# Which splitting q should you choose if one D and one g must do the job?

You picked $q=0$ because the gap is largest there, and read that as the place where the spin-only model works best. Panel (a) does show where the gap is large, but panel (b) shows whether the model fits. You want one $D$ and one $g$ for both low doublets, in a field along the molecule's axis, with the largest gap you can keep. For that you need both panels.

The figure is for a model linear cobalt(II) ion with three unpaired electrons. A sideways distortion of fourfold symmetry splits its two δ orbitals by $q$. Each doublet is a pair of states that a magnetic field along the axis pulls apart, and $M_S$ is the spin projection on that axis.

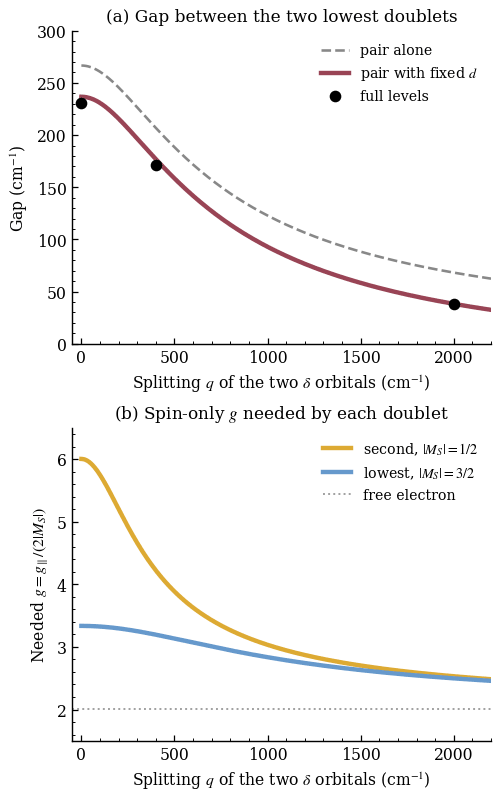

**Start at the left edge of (b).** The yellow and blue curves are far apart, so no single $g$ can serve both doublets. Here each doublet carries the same orbital angular momentum, 2 units along the axis. The spin-only model has to blame this on the spin, so it shares the 2 units over $|M_S|$:

- lowest doublet: $g = 2.0 + 2/(3/2) \approx 3.3$
- second doublet: $g = 2.0 + 2/(1/2) = 6.0$

**Now move right until the curves are close enough.** Suppose you accept needed values that differ by 0.2, so that a $g$ midway between them is off by only 0.1 for each. The curves come that close at about $q = 1000$ cm⁻¹. Any larger $q$ also passes, but the gap in (a) keeps falling, so the smallest passing $q$ is the best one.

**Set $q \approx 1000$ cm⁻¹.** Then read your two parameters:

- $g$ along the axis: halfway between the curves in (b).
- $D$: go up to the solid red curve in (a) and halve the gap. The sign is negative, because $|M_S|=3/2$ lies lowest.

You'll find that more than half of the gap at $q=0$ has gone. That is the price of a model with one $g$. Going on to 2000 cm⁻¹ brings the curves almost together, but costs more than half of what is left.

Notice that your $g$ is still well above the dotted free-electron line. The orbital magnetism hasn't vanished. At large $q$ what remains along the axis becomes nearly proportional to $M_S$, so a single raised $g$ can absorb it. Across the axis the δ pair has no orbital magnetism to add, so don't use this $g$ for a tilted field or a powder.

Two cautions before you use the number. The ion has two more doublets, roughly $q$ higher up, so keep the sample cold enough to leave them empty. And the parameters are round values, not fitted to a compound: the black points from the fuller calculation check the gap, while the curves in (b) come from the simpler model alone. Treat 1000 cm⁻¹ as a starting value.